Local activity and stability of a first-order memristor

1. Statement

A current-controlled first-order memristor is a one-port with a single state variable x, governed by

v = h(x, i),   dx/dt = f(x, i),   (1)

with h(x, 0) = 0 and with h and f continuously differentiable. The signs are chosen so that vi is the power absorbed. An operating point (X, I) satisfies f(X, I) = 0. The subscripts x and i on h and f denote partial derivatives at that point, and δx, δi, δv denote deviations from it.

The small-signal energy is

E(t₁) = ∫ δv δi dt, from t = 0 to t₁,   (2)

evaluated with the linearised equations and δx(0) = 0. The operating point is locally active if some continuous signal δi(t) on some interval 0 ≤ t ≤ t₁ makes E(t₁) negative. Otherwise it is locally passive. Current bias means that an ideal source holds i = I with nothing else connected. Stable means asymptotically stable. A rate λ refers to a deviation proportional to exp(λt), so a negative rate is a decay.

Suppose that f_x < 0 and h_i ≥ 0. Then the following statements hold.

(a) The small-signal impedance at complex frequency s and the dc differential resistance are

Z(s) = h_i + h_x f_i/(s − f_x),   R_dc = Z(0) = h_i − h_x f_i/f_x.   (3)

(b) The operating point is locally active if and only if R_dc < 0.

(c) Under current bias the operating point is stable, with rate f_x, whatever the sign of R_dc.

(d) If h_i > 0 and R_dc < 0, the point is unstable when it is fed from a voltage source through a load resistance R_L with 0 ≤ R_L < −R_dc. It is also unstable when it is fed from a current source with a parallel capacitance larger than C_c = 1/(f_x R_dc).

Section 3 gives a wrong attempt, which passes from (b) to the opposite of (c). The proofs of all four statements are in Section 6.

2. Model of the threshold switch

An amorphous Ge–Se threshold switch is represented by a model whose single state is a uniform temperature, x = T. Its resistance is taken to be thermally activated and independent of field. It has a constant heat capacity C_th and loses heat through a constant thermal resistance R_th to surroundings at T₀:

v = R(T) i,   R(T) = R₀ exp(θ/T − θ/T₀),   θ = E_a/k_B,

C_th dT/dt = R(T) i² − (T − T₀)/R_th.   (4)

Here E_a is the activation energy and k_B is Boltzmann's constant. The surroundings are at T₀ = 300 K. The assumed parameters are E_a = 0.3 eV, R₀ = 1000 kΩ, R_th = 10 K/µW and C_th = 1 fJ/K, and the model is used from T₀ up to an assumed ceiling T_max = 500 K. All numbers below belong to this model and are not properties of the material. The parameters give θ = 3481 K and a thermal time τ = R_th C_th = 10 ns.

At a current I > 0 the operating temperature T_op and the resistance R_op = R(T_op) satisfy

R_op I² = (T_op − T₀)/R_th.   (5)

Since R(T) falls as T rises, I increases strictly with T_op. Each current up to I_max = 45.5 µA, which corresponds to T_max, therefore has one operating point.

With dR/dT = −θR/T², the partial derivatives are

h_i = R_op,   h_x = −θ R_op I/T_op²,

f_i = 2R_op I/C_th,   f_x = −(θ R_op I²/T_op² + 1/R_th)/C_th.

Define the dimensionless feedback strength γ = θ(T_op − T₀)/T_op². Eliminating I² with (5) gives

f_x = −(1 + γ)/τ,   h_x f_i = −2γR_op/τ.   (6)

Since γ > 0, the premises f_x < 0 and h_i ≥ 0 hold at every operating point.

The reference point for the numbers is T_op = 400 K. There I = 13.5 µA, the voltage is 0.741 V, R_op = 55.0 kΩ and γ = 2.18.

3. A wrong attempt

The following argument is wrong, and so is its conclusion. It sets out to decide whether a current source can hold the switch at the reference point.

Step 1. Inserting (6) in (3) gives

Z(s) = R_op (τs + 1 − γ)/(τs + 1 + γ),   R_dc = R_op (1 − γ)/(1 + γ).   (7)

Step 2. By (b), the point is locally active when γ > 1, that is, when T_op² − θT_op + θT₀ < 0. For θ > 4T₀, which the parameters satisfy, this is the interval T₋ < T_op < T₊ with

T± = (θ/2)[1 ± √(1 − 4T₀/θ)].   (8)

The lower end is T₋ = 332 K, reached at the threshold current I₋ = 3.09 µA. The upper end lies above T_max. The reference point has R_dc = −20.3 kΩ and is locally active.

Step 3. "A locally active point can feed energy to its own fluctuations. Every locally active point is therefore unstable under current bias."

Step 4. "The growth rate must then be the positive one of the two characteristic frequencies of Z(s). The pole in (7) is negative and the zero is positive, so the rate is λ_wrong = (γ − 1)/τ."

Wrong answer. "A current source cannot hold any operating point between I₋ and I_max. At the reference point a temperature offset grows at the rate 0.118 ns⁻¹ and doubles in 5.89 ns."

4. The symptom

The claimed growth contradicts the heat balance from which it was supposedly derived. Hold i = I, write u = T − T_op, and subtract (5) from (4):

C_th du/dt = [R(T_op + u) − R_op] I² − u/R_th.   (9)

Because R decreases with temperature, the bracket has the sign opposite to u. A switch that is too warm receives less Joule heat and loses more heat to its surroundings; one that is too cold receives more and loses less. Multiplying (9) by 2u/C_th and dropping the term with the bracket, which cannot be positive, gives

d(u²)/dt ≤ −2u²/τ,   hence   |u(t)| ≤ |u(0)| exp(−t/τ).   (10)

No linearisation has been made. The temperature moves monotonically towards T_op from any starting value between T₀ and T_max, including at the operating points that the attempt calls unstable.

Separating the variables in (9) gives the time in which an offset u₀ falls to half its size:

t_half = ∫ C_th du / (u/R_th − [R(T_op + u) − R_op] I²), from u = u₀/2 to u₀.   (11)

For u₀ = 1 K at the reference point, numerical integration gives t_half = 2.20 ns. The offset that was predicted to double is halved instead.

5. The faulty line

Steps 1 and 2 are correct. The fault is Step 3.

Local activity states that some imposed signal δi(t) draws small-signal energy from the port. Stability concerns the free motion permitted by the circuit to which the port is connected. Current bias imposes δi = 0, so the integrand of (2) vanishes for every free motion. The signal that demonstrates local activity is one that this circuit does not allow.

Step 4 inherits the fault by choosing the frequency that fits the expected instability. For an exponential motion, δv = Z(s) δi. A nonzero δv with δi = 0 requires a pole of Z, whereas a nonzero δi with δv = 0 requires a zero. The attempt has thus assigned to current bias the rate that belongs to a fixed voltage.

6. The mended derivation

Impedance. Put a = −f_x > 0. Linearising (1) gives

δv = h_x δx + h_i δi,   d(δx)/dt = −a δx + f_i δi.   (12)

With δx(0) = 0, the Laplace transform of the second equation is δx = f_i δi/(s + a). Substitution in the first gives (3) and proves (a). In terms of a,

R_dc = h_i + h_x f_i/a,   Z(s) = (h_i s + aR_dc)/(s + a).   (13)

Local activity. Define y(t) by dy/dt = a(δi − y) and y(0) = 0, and write y′ for dy/dt. Then δx = f_i y/a solves (12), and

δi = y + y′/a,   δv = R_dc y + h_i y′/a.

Their product is R_dc y² + h_i y′²/a² + (R_dc + h_i) y y′/a. The last term is a total derivative, so

E(t₁) = R_dc ∫ y² dt + (h_i/a²) ∫ y′² dt + (R_dc + h_i) y(t₁)²/(2a),   (14)

with both integrals running from 0 to t₁. If R_dc ≥ 0 and h_i ≥ 0, none of the three terms is negative for any signal, and the point is locally passive.

If R_dc < 0, apply a constant δi = J ≠ 0 from t = 0 onwards. Then y = J[1 − exp(−at)], and

δv = J[R_dc + (h_i − R_dc) exp(−at)],

E(t₁) = J²[R_dc t₁ + (h_i − R_dc)(1 − exp(−at₁))/a].   (15)

The second term of E is bounded, while the first decreases without bound. Hence E is negative for sufficiently large t₁, and the point is locally active. This proves (b).

Current bias. With δi = 0, equation (12) reduces to d(δx)/dt = f_x δx. The rate is

λ = f_x = −a < 0.   (16)

By Lyapunov's linearisation theorem, an equilibrium of a continuously differentiable system is stable if all its linear rates have negative real parts, and unstable if one has a positive real part. This proves (c). The premise f_x < 0 under which the activity test was applied is itself the condition that ensures stability under current bias.

Load resistance. Let h_i > 0, and let a fixed voltage source maintain the same operating point through R_L ≥ 0. The circuit imposes δv = −R_L δi, so δi = −h_x δx/(h_i + R_L). Equation (12) then gives the rate

λ(R_L) = −a − h_x f_i/(h_i + R_L) = −a (R_dc + R_L)/(h_i + R_L).   (17)

It is positive when R_L < −R_dc and negative when R_L > −R_dc. As R_L → ∞ it tends to −a, the pole of Z. At R_L = 0 it equals −aR_dc/h_i, the zero of Z, which for the thermal model is (γ − 1)/τ.

Equation (17) is plotted against R_L for the model switch held at the reference point, T_op = 400 K, which is locally active whatever the load. The rate starts from +0.118 ns⁻¹ at fixed voltage, changes sign at R_L = −R_dc = 20.3 kΩ and tends to −0.318 ns⁻¹ in the limit of current bias. The wrong attempt took its rate from the opposite end of this curve.

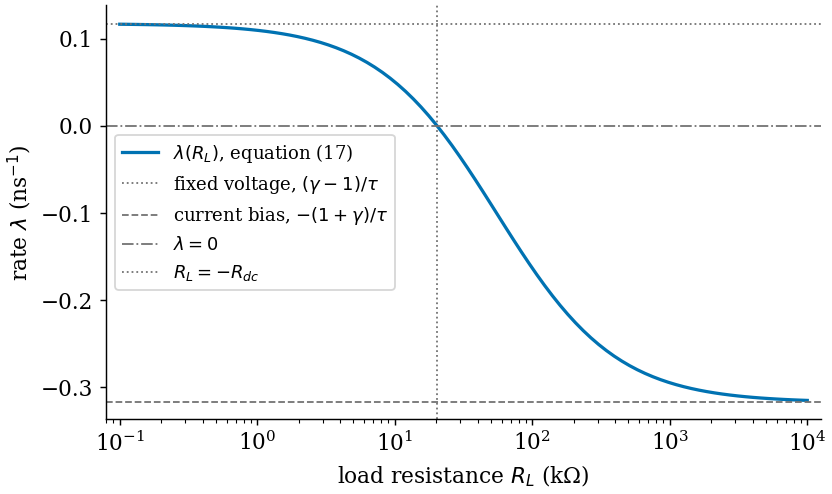

Parallel capacitance. Let h_i > 0, and connect a capacitance C > 0 across the device and the current source. The circuit imposes C d(δv)/dt = −δi, with δi = (δv − h_x δx)/h_i. Together with (12) these are two linear equations for δx and δv, whose characteristic equation is

C h_i s² + (1 + C a R_dc) s + a = 0.   (18)

The first and last coefficients are positive. Both roots therefore have negative real parts if the middle coefficient is positive, and positive real parts if it is negative. The second case requires R_dc < 0 and

C > C_c = −1/(aR_dc) = 1/(f_x R_dc).   (19)

Equations (17) and (19) prove (d). In both circuits local activity is necessary for a growing mode, and the value of the external element decides whether one occurs.

7. Size of the error

For the model switch under current bias, (6) and (16) give the correct rate

λ = −(1 + γ)/τ,   so that   λ_wrong − λ = 2γ/τ.   (20)

The wrong rate has the opposite sign at every locally active point. Four such points are listed below.

T_op (K) | I (µA) | γ | R_dc (kΩ) | wrong rate (ns⁻¹) | correct rate (ns⁻¹)
350 | 5.12 | 1.42 | −33.1 | +0.0421 | −0.242
400 | 13.5 | 2.18 | −20.3 | +0.118 | −0.318
450 | 26.8 | 2.58 | −9.22 | +0.158 | −0.358
500 | 45.5 | 2.79 | −4.55 | +0.179 | −0.379

The attempt rejects all currents from 3.09 µA to 45.5 µA, which is 93 % of the model's current range. Every one of these operating points is stable under current bias.

At the reference point the correct linear halving time is τ ln 2/(1 + γ) = 2.18 ns, within 1 % of the nonlinear result (11). After one thermal time τ, the attempt turns an initial offset of 1 K into 3.24 K, whereas the correct linear solution leaves 0.0418 K. The offset is overestimated by the factor exp(2γ) = 77.6.

The same point is nevertheless locally active. After a small current step, the voltage deviation in (15) settles with the time constant τ/(1 + γ) = 3.15 ns, and the small-signal energy turns negative at t₁ = 11.3 ns. One bounded response thus displays both the activity and the decay of the transient.

To destabilise the reference point, the circuit has to be changed. By (17), a voltage source does so if its load resistance is below 20.3 kΩ. By (19), a capacitance across the current source does so if it exceeds C_c = τ/[R_op(γ − 1)] = 0.155 pF. At C = C_c the roots of (18) are purely imaginary, with angular frequency ω_c = √(γ² − 1)/τ, corresponding to ω_c/(2π) = 30.8 MHz. With any smaller parallel capacitance, the current source holds the locally active point stably.